\section*{The nucleation barrier at an inert electrode, and the atoms it counts}

\textbf{Student:} A copper filament has to start as a nucleus on tungsten. You claim that the slope of its nucleation barrier against driving energy counts the atoms in that nucleus. A slope is an energy divided by an energy. Why should it count anything?

\textbf{Lecturer:} Because each atom contributes one unit of driving energy to the work of formation. To prove it, we first need that work. Here are the premises.
\begin{itemize}
\item The nucleus is a spherical cap of metal M on a flat, rigid electrode. It contains $N$ atoms of fixed volume $\Omega$, and $N$ is treated as continuous.
\item The electrode is inert: it supplies electrons, but neither dissolves nor alloys with M.
\item Temperature, pressure and the state of the electrolyte are fixed. Elastic energy and line tension are set to zero.
\item The interfacial tensions are isotropic and independent of cap size and overpotential.
\end{itemize}
The elementary charge is $e>0$, and the reaction is $\mathrm{M}^{z+}+z\,\mathrm{e}^-\to\mathrm{M}$.

\subsection*{The driving energy}

\textbf{Student:} Start with the overpotential, then. Tungsten and copper have different work functions. Shouldn't that difference enter the driving energy?

\textbf{Lecturer:} Let us see what the electrode potential $E$ controls. Against a fixed reference electrode, it sets the electrochemical potential $\tilde\mu_e$ of the electrons, and raising $E$ by $\eta$ lowers $\tilde\mu_e$ by $e\eta$. The nucleus and the electrode are in electronic equilibrium, so they share one $\tilde\mu_e$. The reaction takes its electrons at this shared $\tilde\mu_e$, so the difference in work functions does not enter the driving energy separately.

Let $E_{\mathrm{eq}}$ be the potential at which bulk M is in equilibrium with this electrolyte. With $\mu_{\mathrm M}$ for an atom in bulk M and $\tilde\mu_i$ for an ion in the electrolyte, equilibrium means
\begin{equation}
\mu_{\mathrm M}=\tilde\mu_i+z\tilde\mu_e^{\mathrm{eq}} .
\end{equation}
Now set $E=E_{\mathrm{eq}}+\eta$, so that $\tilde\mu_e=\tilde\mu_e^{\mathrm{eq}}-e\eta$. Turning one ion and $z$ electrons into an atom of bulk metal costs
\begin{equation}
\mu_{\mathrm M}-\tilde\mu_i-z\tilde\mu_e=ze\eta .
\end{equation}
Deposition has $\eta<0$. We define the positive driving energy per atom
\begin{equation}
x=ze|\eta| ,
\end{equation}
and the bulk part of the work of forming $N$ atoms is $-Nx$.

\textbf{Student:} So the electrode material drops out altogether?

\textbf{Lecturer:} It drops out of the bulk part. It returns through the interfaces.

\subsection*{The shape of the cap}

\textbf{Lecturer:} Let $\gamma$ be the tension between nucleus and electrolyte, $\gamma_{ns}$ that between nucleus and electrode, and $\gamma_{es}$ that between electrode and electrolyte. The cap has base radius $a$ and height $h$. Its base replaces an area $\pi a^2$ of electrode--electrolyte interface by nucleus--electrode interface.

\textbf{Student:} And the curved area?

\textbf{Lecturer:} If the sphere has radius $r$, a slice of thickness $dy$ carries the curved area $2\pi r\,dy$, so the cap has area $2\pi rh$. Pythagoras gives $a^2=r^2-(r-h)^2$, hence $2rh=a^2+h^2$, and the curved area is $\pi(a^2+h^2)$. The volume follows from the discs:
\begin{equation}
v=\int_{r-h}^{r}\pi(r^2-y^2)\,dy=\frac{\pi h^2(3r-h)}{3}=\frac{\pi h(3a^2+h^2)}{6} .
\label{eq:vol}
\end{equation}
The interfacial work is therefore
\begin{equation}
S=\gamma\pi(a^2+h^2)+(\gamma_{ns}-\gamma_{es})\pi a^2
=\pi\gamma\left[(1-c)a^2+h^2\right],\qquad
c=\frac{\gamma_{es}-\gamma_{ns}}{\gamma} .
\end{equation}
We assume partial wetting, $-1<c<1$.

\textbf{Student:} You're about to tell me that $c$ is the cosine of the contact angle. That is Young's equation for a liquid drop. Why should a metal nucleus obey it?

\textbf{Lecturer:} Let us find the cap with the least interfacial work at fixed volume. Equation \eqref{eq:vol} gives $a^2=2v/(\pi h)-h^2/3$, so
\begin{equation}
\frac{S}{\pi\gamma}=\frac{2v(1-c)}{\pi h}+\frac{(2+c)h^2}{3} .
\label{eq:shape}
\end{equation}
Both terms have positive second derivatives in $h$, so a stationary point is the minimum. Setting the first derivative to zero yields
\begin{equation}
h^3=\frac{3v}{\pi}\,\frac{1-c}{2+c} .
\label{eq:height}
\end{equation}
Now take a cap whose contact angle, measured through the nucleus, is $\theta$. It has $h=r(1-\cos\theta)$, and \eqref{eq:vol} becomes
\begin{equation}
v=\frac{\pi h^3}{3}\,\frac{2+\cos\theta}{1-\cos\theta} .
\end{equation}
Comparison with \eqref{eq:height} shows that $(1-c)/(2+c)$ equals $(1-\cos\theta)/(2+\cos\theta)$. The function $(1-u)/(2+u)$ decreases strictly for $-1<u<1$, so $c=\cos\theta$. Young's equation is thus the condition of least work among caps, given isotropic tensions.

\textbf{Student:} Fine. But the wetting factor $f$ multiplies both the volume and the interfacial work. That looks too convenient.

\textbf{Lecturer:} Work it out. From \eqref{eq:height}, $2v(1-c)/(\pi h)=2(2+c)h^2/3$. Inserting this in \eqref{eq:shape} gives $S=\pi\gamma(2+c)h^2$. With $h=r(1-c)$ and
\begin{equation}
f=\frac{(1-\cos\theta)^2(2+\cos\theta)}{4} ,
\label{eq:f}
\end{equation}
we have
\begin{equation}
v=\frac{4\pi r^3}{3}f,\qquad S=4\pi r^2\gamma f .
\label{eq:VS}
\end{equation}
The same factor appears in both because the base has been credited with its change in tension. The curved area by itself does not scale with $f$.

\subsection*{The critical size}

\textbf{Lecturer:} Now replace $r$ by $N$. Since $v=N\Omega$, equation \eqref{eq:VS} gives $r=[3N\Omega/(4\pi f)]^{1/3}$, and
\begin{equation}
S(N)=BN^{2/3},\qquad B=(36\pi f)^{1/3}\gamma\Omega^{2/3} .
\end{equation}
The work of formation is
\begin{equation}
\Delta G(N,x)=-Nx+BN^{2/3} .
\label{eq:work}
\end{equation}
Its derivative with respect to $N$ vanishes when
\begin{equation}
x=\frac{2B}{3N_c^{1/3}} ,
\label{eq:crit}
\end{equation}
and therefore
\begin{equation}
N_c=\left(\frac{2B}{3x}\right)^3=\frac{8\cdot36\pi f\gamma^3\Omega^2}{27x^3}
=\frac{32\pi\gamma^3\Omega^2f}{3(ze|\eta|)^3} .
\label{eq:Nc}
\end{equation}
The second derivative, $-2BN^{-4/3}/9$, is negative, so this is a maximum.

\textbf{Student:} A moment ago you minimised. Now you maximise. Which is it?

\textbf{Lecturer:} Both, in different directions. At each size, the shape we chose has the least work. A nucleus that grows continuously from nothing to a size above $N_c$ must pass through $N_c$, and there any cap costs at least $\Delta G(N_c,x)$. The path through the best caps reaches that value and never exceeds it. So the lowest possible barrier along caps is $\Delta G^*=\Delta G(N_c,x)$.

To evaluate it, use \eqref{eq:crit} in the form $BN_c^{2/3}=3N_cx/2$:
\begin{equation}
\Delta G^*=-N_cx+\frac{3N_cx}{2}=\frac{N_cx}{2}
=\frac{16\pi\gamma^3\Omega^2f}{3(ze|\eta|)^2} .
\label{eq:barrier}
\end{equation}
Putting $N_c$ into the expression for $r$ gives the critical radius of curvature,
\begin{equation}
r_c=\frac{2\gamma\Omega}{ze|\eta|} .
\label{eq:radius}
\end{equation}
The wetting factor cancels there. At given $\gamma$, $\Omega$ and $x$, better wetting cuts a smaller cap from a sphere of the same radius.

\subsection*{The slope counts atoms}

\textbf{Student:} Now I have you. Equation \eqref{eq:barrier} says $\Delta G^*=N_cx/2$. Differentiate with respect to $x$ and you get $N_c/2$. It has the wrong sign, and half the atoms are missing.

\textbf{Lecturer:} You held $N_c$ fixed, but \eqref{eq:Nc} makes it proportional to $x^{-3}$, so $dN_c/dx=-3N_c/x$. The product rule gives
\begin{equation}
\frac{d\Delta G^*}{dx}=\frac{N_c}{2}+\frac{x}{2}\left(-\frac{3N_c}{x}\right)=-N_c .
\end{equation}
Hence
\begin{equation}
-\frac{d\Delta G^*}{d(ze|\eta|)}=N_c .
\label{eq:theorem}
\end{equation}

\textbf{Student:} That is a property of one power law. Why call it a theorem?

\textbf{Lecturer:} Because the power law can be removed. Let $S(N)$ be any smooth interfacial work that does not depend on $x$, and let $\Delta G=-Nx+S(N)$ have a maximum at $N_c(x)$ that moves smoothly with $x$. The chain rule gives
\begin{equation}
\frac{d\Delta G^*}{dx}
=\left.\frac{\partial\Delta G}{\partial x}\right|_{N=N_c}
+\left.\frac{\partial\Delta G}{\partial N}\right|_{N=N_c}\frac{dN_c}{dx}
=-N_c+0 .
\end{equation}
The second term vanishes because $N_c$ is a stationary point. The critical size does shift, but to first order that shift costs no work. What remains is the explicit term $-Nx$, which carries one unit of $x$ per atom. That answers your opening question.

\textbf{Student:} Then I attack the premise. Changing the electrode potential changes the charge at the interfaces. Why should $\gamma$ stay fixed?

\textbf{Lecturer:} It stays fixed by assumption. If you drop the assumption, $S$ becomes $S(N,x)$, and the same chain rule gives
\begin{equation}
-\frac{d\Delta G^*}{dx}=N_c-\left.\frac{\partial S}{\partial x}\right|_{N=N_c} .
\end{equation}
Suppose $\gamma$ varies with $x$ while $f$ stays constant. Then $\partial S/\partial x=S\,d\ln\gamma/dx$, and $S(N_c)=3N_cx/2$, so
\begin{equation}
-\frac{d\Delta G^*}{dx}=N_c\left(1-\frac{3x}{2}\frac{d\ln\gamma}{dx}\right) .
\end{equation}
A tension that falls as the driving energy rises makes the slope larger than the atom number. Equation \eqref{eq:theorem} is the case of constant tensions.

\textbf{Student:} And how would I get at the slope? Nobody hands me a barrier.

\textbf{Lecturer:} Add one premise: a nucleation rate $J=J_0\exp[-\Delta G^*/(k_BT)]$. Take its logarithm, differentiate at fixed temperature and use \eqref{eq:theorem}:
\begin{equation}
k_BT\frac{d\ln J}{dx}=N_c+k_BT\frac{d\ln J_0}{dx} .
\label{eq:rate}
\end{equation}
If $J_0$ does not depend on $x$, the slope of $\ln J$ yields $N_c$ without any value for $\gamma$, $\Omega$ or $f$. If it does, its own slope has to be subtracted.

\subsection*{Copper on tungsten: a model nucleus}

\textbf{Student:} Let me see it with numbers. Copper on tungsten, $z=$ 1, an overpotential of magnitude 0.2 V.

\textbf{Lecturer:} We model that cell with three assumed parameters: a tension $\gamma$ of 1.0 J/m$^2$, an atomic volume $\Omega$ of 0.012 nm$^3$ and a contact-angle cosine of 0.64. The results belong to this model; they are not measured properties of copper on tungsten.

The driving energy is $x=$ 0.200 eV per atom. Equation \eqref{eq:f} gives $f=$ 0.0855, and \eqref{eq:radius}, \eqref{eq:barrier} and \eqref{eq:Nc} give
\begin{itemize}
\item a critical radius of curvature of 0.749 nm,
\item a barrier of 1.25 eV,
\item a critical nucleus of 12.5 atoms.
\end{itemize}

\textbf{Student:} That isn't a whole number of atoms.

\textbf{Lecturer:} No, because we treated $N$ as continuous. Restrict \eqref{eq:work} to whole $N$. The work rises up to $N_c$ and falls beyond it, so the largest value sits at one of the two neighbouring integers. In this model it lies 0.542 meV below the continuous maximum.

\textbf{Student:} The cap is hardly a cap, either. How high is it?

\textbf{Lecturer:} Its height is $r_c(1-\cos\theta)=$ 0.270 nm, which is 1.18 times $\Omega^{1/3}$. That is less than two atomic lengths, if $\Omega^{1/3}$ is taken as the length. The smooth cap is therefore a premise of this number, and the calculation does not test it.

\textbf{Student:} Then at least test the slope. Raise the overpotential by 10 mV.

\textbf{Lecturer:} The barrier falls to 1.14 eV, a drop of 117 meV. For a finite step, \eqref{eq:theorem} has to be integrated:
\begin{equation}
\Delta G^*(x_1)-\Delta G^*(x_2)=\int_{x_1}^{x_2}N_c(x)\,dx .
\end{equation}
Since $N_c$ decreases with $x$, the drop must lie between the step times the final atom number and the step times the initial one. These bounds are 108 meV and 125 meV, and the drop lies between them.

How does the slope of a curved barrier count the atoms of one nucleus? The plot shows $\Delta G^*$ against $x$, together with the work $\Delta G(N,x)$ at fixed $N=$ 12.5 and $N=6$, all with $\gamma=$ 1.0 J/m$^2$, $\Omega=$ 0.012 nm$^3$ and $\cos\theta=$ 0.64. Each straight line has slope $-N$ and touches the barrier curve from below where its $N$ is the critical size, so there the barrier has the same slope.

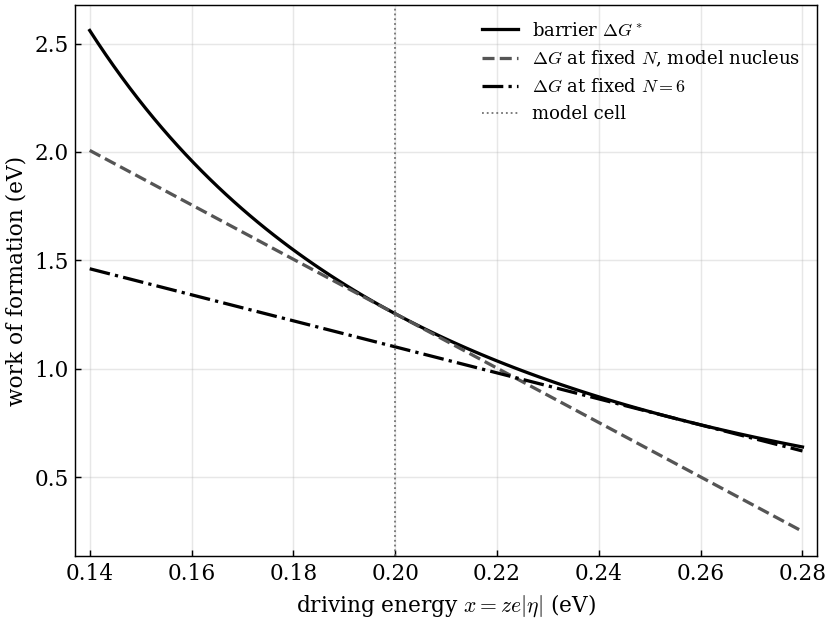

\textbf{Student:} And the rate?

\textbf{Lecturer:} At 300 K, with $J_0$ held constant, the rate grows by a factor of 91.1. That factor is the exponential of the barrier drop of 117 meV divided by $k_BT$.